# Breit–Rabi formula and $g_F$ of a hydrogen-like ion

## Statement

SI units are used, $e>0$ is the elementary charge, $\alpha$ is the fine-structure constant, $\mu_B=e\hbar/2m_e$ and $\mu_N=e\hbar/2m_p$. The angular momenta $\mathbf J$ of the electron, $\mathbf I$ of the nucleus and $\mathbf F=\mathbf I+\mathbf J$ are in units of $\hbar$, with Condon–Shortley phases.

**Premises.**

1. The ion is at rest in a static uniform field $\mathbf B=B\hat{\mathbf z}$. The electron level has $j=1/2$ and the nucleus has spin $I\ge 1/2$. The state space is restricted to the $2(2I+1)$ products $|m_j,m_I\rangle$.
2. The electron has the magnetic moment $-g_j\mu_B\mathbf J$. The nucleus has the moment $\boldsymbol\mu=g_I\mu_N\mathbf I$ and couples to the external field with the factor $g_I'=g_I(1-\sigma)$, where $\sigma$ is the shielding constant.
3. Electron and nucleus interact by a magnetic dipole coupling of strength $A\neq0$. The constants $A$, $g_j$ and $\sigma$ do not depend on $B$. Terms of the Hamiltonian quadratic in $B$, and nuclear tensors of rank two and higher, are omitted.

**Energies.** Define the signed zero-field splitting and the reduced field

$$\Delta=A\left(I+\tfrac12\right),\qquad x=\frac{(g_j\mu_B+g_I'\mu_N)B}{\Delta}.$$

For each eigenvalue $M_F$ of $F_z$ with $|M_F|\le I-\tfrac12$ there are two levels, given by the Breit–Rabi formula

$$E_\pm=-\frac{\Delta}{2(2I+1)}-g_I'\mu_NBM_F\pm\frac{\Delta}{2}\sqrt{1+\frac{4M_Fx}{2I+1}+x^2}.\tag{1}$$

For either sign of $\Delta$, the level $E_\pm$ joins the multiplet $F=I\pm\tfrac12$ at $B=0$. The two stretched states, $M_F=\pm(I+\tfrac12)$, belong to $F=I+\tfrac12$ and have

$$E=\frac{I\Delta}{2I+1}\pm\left(\tfrac12 g_j\mu_B-Ig_I'\mu_N\right)B.\tag{2}$$

**Weak field.** For $F>0$ define $g_F$ by $E=E(B=0)+g_F\mu_BBM_F+O(B^2)$. Then

$$g_{F=I\pm1/2}=\pm\frac{g_j}{2I+1}-g_I'\,\frac{m_e}{m_p}\,\frac{2I+1\mp1}{2I+1}.\tag{3}$$

**Constants of the 1s level.** Let the nucleus be a fixed point charge $Ze$ and point dipole, with $Z\alpha<\sqrt3/2$, and put $\gamma=\sqrt{1-(Z\alpha)^2}$. To first order in each magnetic coupling, the Dirac equation gives for $g_j$ and $A$ the values

$$g_D=\tfrac23(1+2\gamma),\qquad A_D=\frac43\,\frac{\alpha(Z\alpha)^3}{\gamma(2\gamma-1)}\,g_I\,\frac{m_e}{m_p}\,m_ec^2.\tag{4}$$

The nonrelativistic 1s state gives the shielding constant

$$\sigma=\tfrac13Z\alpha^2.\tag{5}$$

## Proof

### Hamiltonian and conserved quantity

The dipole coupling is the scalar product of $\boldsymbol\mu$ with an electronic vector operator. By the Wigner–Eckart theorem, that operator is proportional to $\mathbf J$ within one level. The coupling is therefore $A\,\mathbf I\cdot\mathbf J$, and adding the energies of the two moments in the field gives

$$H=A\,\mathbf I\cdot\mathbf J+g_j\mu_BBJ_z-g_I'\mu_NBI_z.$$

At $B=0$ the identity $2\,\mathbf I\cdot\mathbf J=F(F+1)-I(I+1)-\tfrac34$ gives the energy $AI/2$ for $F=I+\tfrac12$ and $-A(I+1)/2$ for $F=I-\tfrac12$. Their difference is $\Delta$.

Substituting $I_z=F_z-J_z$ and introducing ladder operators turns the Hamiltonian into

$$H=A\left[I_zJ_z+\tfrac12(I_+J_-+I_-J_+)\right]+x\Delta\,J_z-g_I'\mu_NBF_z.\tag{6}$$

Each term conserves $m_j+m_I$, so $H$ commutes with $F_z$ and splits into blocks of fixed $M_F$. Since $m_j$ takes two values, a block has at most two states.

### Stretched states

For $M_F=\pm(I+\tfrac12)$ the block consists of the single state $|\pm\tfrac12,\pm I\rangle$. Both ladder products annihilate it, so its energy is the diagonal element

$$E=\tfrac12AI\pm\tfrac12g_j\mu_BB\mp Ig_I'\mu_NB.$$

With $A=2\Delta/(2I+1)$ this is (2).

### Two-state blocks

For $|M_F|\le I-\tfrac12$ take the basis

$$|{\uparrow}\rangle=|\tfrac12,M_F-\tfrac12\rangle,\qquad|{\downarrow}\rangle=|-\tfrac12,M_F+\tfrac12\rangle.$$

The diagonal elements of (6) are

$$H_{\uparrow\uparrow}=\tfrac12A\left(M_F-\tfrac12\right)+\tfrac12x\Delta-g_I'\mu_NBM_F,$$

$$H_{\downarrow\downarrow}=-\tfrac12A\left(M_F+\tfrac12\right)-\tfrac12x\Delta-g_I'\mu_NBM_F.$$

The rule $I_-|m_I\rangle=\sqrt{I(I+1)-m_I(m_I-1)}\,|m_I-1\rangle$, together with $J_+|-\tfrac12\rangle=|\tfrac12\rangle$, gives

$$H_{\uparrow\downarrow}=H_{\downarrow\uparrow}=\tfrac12A\sqrt{\left(I+\tfrac12\right)^2-M_F^2}.$$

Put $u=2M_F/(2I+1)$, so that $|u|<1$ and $AM_F=u\Delta$. Separating the mean $\bar E$ of the diagonal elements leaves

$$H=\bar E\,\mathbb 1+\frac{\Delta}{2}\begin{pmatrix}u+x&\sqrt{1-u^2}\\ \sqrt{1-u^2}&-(u+x)\end{pmatrix},\qquad \bar E=-\frac{\Delta}{2(2I+1)}-g_I'\mu_NBM_F.$$

The matrix in parentheses has zero trace and determinant $-R^2$, where

$$R=\sqrt{(u+x)^2+1-u^2}=\sqrt{1+2ux+x^2}.$$

Its eigenvalues are $\pm R$. Hence $E_\pm=\bar E\pm R\Delta/2$, which is (1).

At $B=0$ one has $R=1$, so $E_+=AI/2$ and $E_-=-A(I+1)/2$. These are the energies of $F=I+\tfrac12$ and $F=I-\tfrac12$. Because $R\ge\sqrt{1-u^2}>0$, the two levels of a block do not meet at any field, and their zero-field labels can be carried along continuously.

For the stretched states $u=\pm1$ and the radicand is $(1\pm x)^2$. Equation (2) is then recovered from the expression for $E_+$ by replacing the root with the signed quantity $1\pm x$. For $|x|>1$ this differs from the positive root for one of the two states.

### Eigenstates

Define an angle $0<\theta<\pi$ by $\cos\theta=(u+x)/R$ and $\sin\theta=\sqrt{1-u^2}/R$. The traceless matrix becomes

$$R\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix},$$

and the angle-difference formulas show that its eigenvectors for $+R$ and $-R$ are

$$|+\rangle=\cos\tfrac\theta2\,|{\uparrow}\rangle+\sin\tfrac\theta2\,|{\downarrow}\rangle,\qquad|-\rangle=-\sin\tfrac\theta2\,|{\uparrow}\rangle+\cos\tfrac\theta2\,|{\downarrow}\rangle.\tag{7}$$

### Weak and strong fields

The binomial expansion of the root is

$$R=1+ux+\tfrac12(1-u^2)x^2+O(x^3).$$

The radicand vanishes at the complex points $x=-u\pm i\sqrt{1-u^2}$, both of modulus 1. These branch points fix the radius of convergence: the series converges for $|x|<1$ and diverges for $|x|>1$.

The part of (1) linear in $B$ is

$$-g_I'\mu_NBM_F\pm\tfrac12ux\Delta=\left[\pm\frac{g_j\mu_B+g_I'\mu_N}{2I+1}-g_I'\mu_N\right]BM_F.$$

Dividing by $\mu_BBM_F$ and using $\mu_N/\mu_B=m_e/m_p$ gives (3). The linear term of (2), divided by the same quantity with $M_F=\pm(I+\tfrac12)$, gives the upper-sign value of (3). One $g_F$ thus describes the whole multiplet. The next term of $E_\pm$ is $\pm\Delta(1-u^2)x^2/4$.

For $x\to+\infty$, $R-(x+u)\to0$ and $\theta\to0$. The eigenstates tend to the products $|m_j,m_I\rangle$, and the energies approach the diagonal elements

$$Am_jm_I+g_j\mu_BBm_j-g_I'\mu_NBm_I.$$

### The 1s constants

Let $\mathbf n=\mathbf r/r$ and $a_0=\hbar/(\alpha m_ec)$, and let $\mathbf J$ act on a normalised two-spinor $\chi$ as half the Pauli matrices. In the standard representation the Dirac–Coulomb ground state is

$$\psi=\frac{G(r)}{\sqrt{4\pi}}\begin{pmatrix}\chi\\ 2ib\,(\mathbf J\cdot\mathbf n)\chi\end{pmatrix},\qquad G\propto r^{\gamma-1}e^{-Zr/a_0},\qquad b=\frac{Z\alpha}{1+\gamma}.$$

Its normalised radial density is $\rho=(1+b^2)r^2G^2\propto r^{2\gamma}e^{-2Zr/a_0}$. Euler's gamma integral gives

$$\langle r^k\rangle=\left(\frac{a_0}{2Z}\right)^k\frac{\Gamma(2\gamma+1+k)}{\Gamma(2\gamma+1)},$$

so that

$$\langle r\rangle=\frac{(2\gamma+1)a_0}{2Z},\qquad\langle r^{-2}\rangle=\frac{2Z^2}{a_0^2\,\gamma(2\gamma-1)}.$$

The second integral converges for $\gamma>1/2$, which is the condition $Z\alpha<\sqrt3/2$.

A vector potential $\boldsymbol{\mathcal A}$ adds $ec\,\boldsymbol\alpha\cdot\boldsymbol{\mathcal A}$ to the Hamiltonian, where $\boldsymbol\alpha$ denotes the Dirac matrices. The relations $[\mathbf J,\mathbf J\cdot\mathbf n]=i\,\mathbf n\times\mathbf J$ and $2b/(1+b^2)=Z\alpha$ give

$$\psi^\dagger\boldsymbol\alpha\psi=\frac{2Z\alpha\,\rho}{4\pi r^2}\,\chi^\dagger(\mathbf J\times\mathbf n)\chi.$$

Both potentials needed have the form $\boldsymbol{\mathcal A}=w(r)\,\mathbf a\times\mathbf n$, with $\mathbf a$ independent of position. The angular average of $(\mathbf J\times\mathbf n)\cdot(\mathbf a\times\mathbf n)$ is $\tfrac23\mathbf J\cdot\mathbf a$. Within the 1s level the perturbation is therefore

$$V=\tfrac43\,ec\,Z\alpha\,\langle w\rangle\,\mathbf J\cdot\mathbf a.$$

For the uniform field, $\mathbf a=\mathbf B$ and $w=r/2$. With $ec\alpha a_0=2\mu_B$ this yields $V=\tfrac23(1+2\gamma)\mu_B\,\mathbf J\cdot\mathbf B$, which identifies $g_D$.

For the nuclear dipole, $\mathbf a=\boldsymbol\mu$ and $w=\mu_0/(4\pi r^2)$, so

$$A_D=\tfrac43\,ec\,Z\alpha\,\frac{\mu_0}{4\pi}\,g_I\mu_N\langle r^{-2}\rangle.$$

Inserting $\langle r^{-2}\rangle$ and $\mu_0/4\pi=\alpha\hbar/(e^2c)$ completes the proof of (4).

For the shielding, take the nonrelativistic kinetic energy $(\mathbf p+e\boldsymbol{\mathcal A})^2/2m_e$ with the sum of the two potentials. Its terms linear in $\boldsymbol{\mathcal A}$ contain the orbital angular momentum and annihilate an s state. The cross term of the two potentials has the expectation value

$$\frac{e^2}{m_e}\frac{\mu_0}{4\pi}\left\langle\frac{(\mathbf B\times\mathbf n)\cdot(\boldsymbol\mu\times\mathbf n)}{2r}\right\rangle=\frac{\mu_0e^2}{12\pi m_e}\langle r^{-1}\rangle\,\boldsymbol\mu\cdot\mathbf B\equiv\sigma\,\boldsymbol\mu\cdot\mathbf B.$$

Added to $-\boldsymbol\mu\cdot\mathbf B$, it replaces $g_I$ by $g_I(1-\sigma)$. The values $\langle r^{-1}\rangle=Z/a_0$ and $\mu_0e^2/(4\pi m_e)=\alpha^2a_0$ give (5).

## Illustration: a model of ¹³C⁵⁺ in a Penning trap

Take the 1s level with $Z$ = 6, an assumed nuclear spin $I$ = 0.5 and an assumed nuclear factor $g_I$ = 1.4. The trap is represented by a uniform field of 3.8 T acting on an ion at rest. All numbers below belong to this model.

In the nonrelativistic limit, both $g_j$ and $A$ of an s state are proportional to the electron's spin moment. Schwinger's one-loop correction multiplies the moment of a free electron by $1+\alpha/2\pi$. The model includes this correction by setting

$$g_j=g_D+\frac{\alpha}{\pi},\qquad A=A_D\left(1+\frac{\alpha}{2\pi}\right).$$

Equations (4) and (5) then give $g_j$ = 2.00104, $\Delta/h$ = 77.25 GHz and $\sigma$ = 1.07 × 10⁻⁴. By (3), the $F=1$ multiplet has $g_F$ = 1.00014, the sum of the electronic term 1.00052 and the nuclear term −3.81 × 10⁻⁴.

The reduced field is $x$ = 1.378. It exceeds 1, so the weak-field series of the $M_F=0$ levels diverges, and the energies $E_{F,M_F}$ are evaluated from (1) and (2), with $F$ as the zero-field label.

| $F,M_F$ | Energy | $E/h$ in GHz |
|---|---|---|
| $1,+1$ | $\Delta/4+(g_j\mu_B-g_I'\mu_N)B/2$ | 72.51 |
| $1,0$ | $-\Delta/4+(\Delta/2)\sqrt{1+x^2}$ | 46.46 |
| $1,-1$ | $\Delta/4-(g_j\mu_B-g_I'\mu_N)B/2$ | -33.88 |
| $0,0$ | $-\Delta/4-(\Delta/2)\sqrt{1+x^2}$ | -85.08 |

The interval $(E_{1,1}-E_{1,0})/h$ is 26.05 GHz, whereas the linear term $g_F\mu_BB/h$ alone would give 53.19 GHz. By (7), the state labelled $1,0$ has $m_j=+\tfrac12$ with probability $\tfrac12\left(1+x/\sqrt{1+x^2}\right)$ = 0.905, compared with $1/2$ at zero field.

The energies $E_{F,M_F}/h$ from (1) and (2) are plotted against $B$, with $\Delta$, $g_j$ and $g_I'$ held at their model values and with vertical lines at $x=1$, reached at 2.76 T, and at the trap field of 3.8 T. The stretched states are linear in $B$ throughout, while the two $M_F=0$ levels start with zero slope and bend apart. As $x$ grows beyond 1, the zero-field triplet and singlet regroup into a rising pair with $m_j\to+\tfrac12$ and a falling pair with $m_j\to-\tfrac12$.

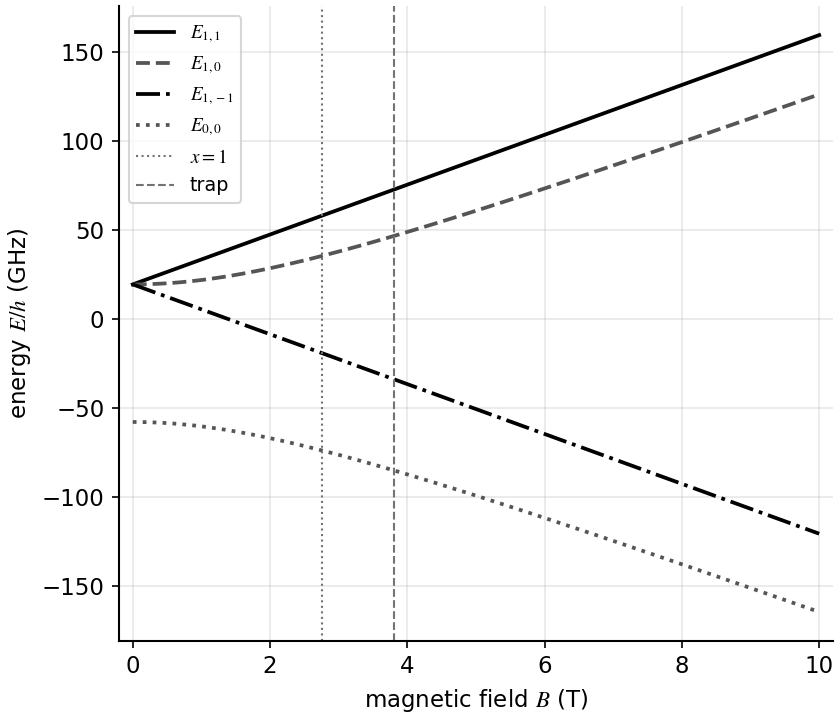

The four energies obey

$$E_{1,1}+E_{1,-1}-E_{1,0}-E_{0,0}=\Delta,$$

$$E_{1,1}-E_{1,-1}=(g_j\mu_B-g_I'\mu_N)B,$$

$$\sqrt{(E_{1,0}-E_{0,0})^2-\Delta^2}=(g_j\mu_B+g_I'\mu_N)B,$$

where the last line uses $x\Delta>0$. At a known field, the level intervals therefore determine $\Delta$, $g_j$ and $g_I'$ separately. Half the difference of the last two lines is the shielded nuclear Zeeman energy, here $g_I'\mu_NB/h$ = 40.55 MHz, which lies 4.32 kHz below its unshielded value.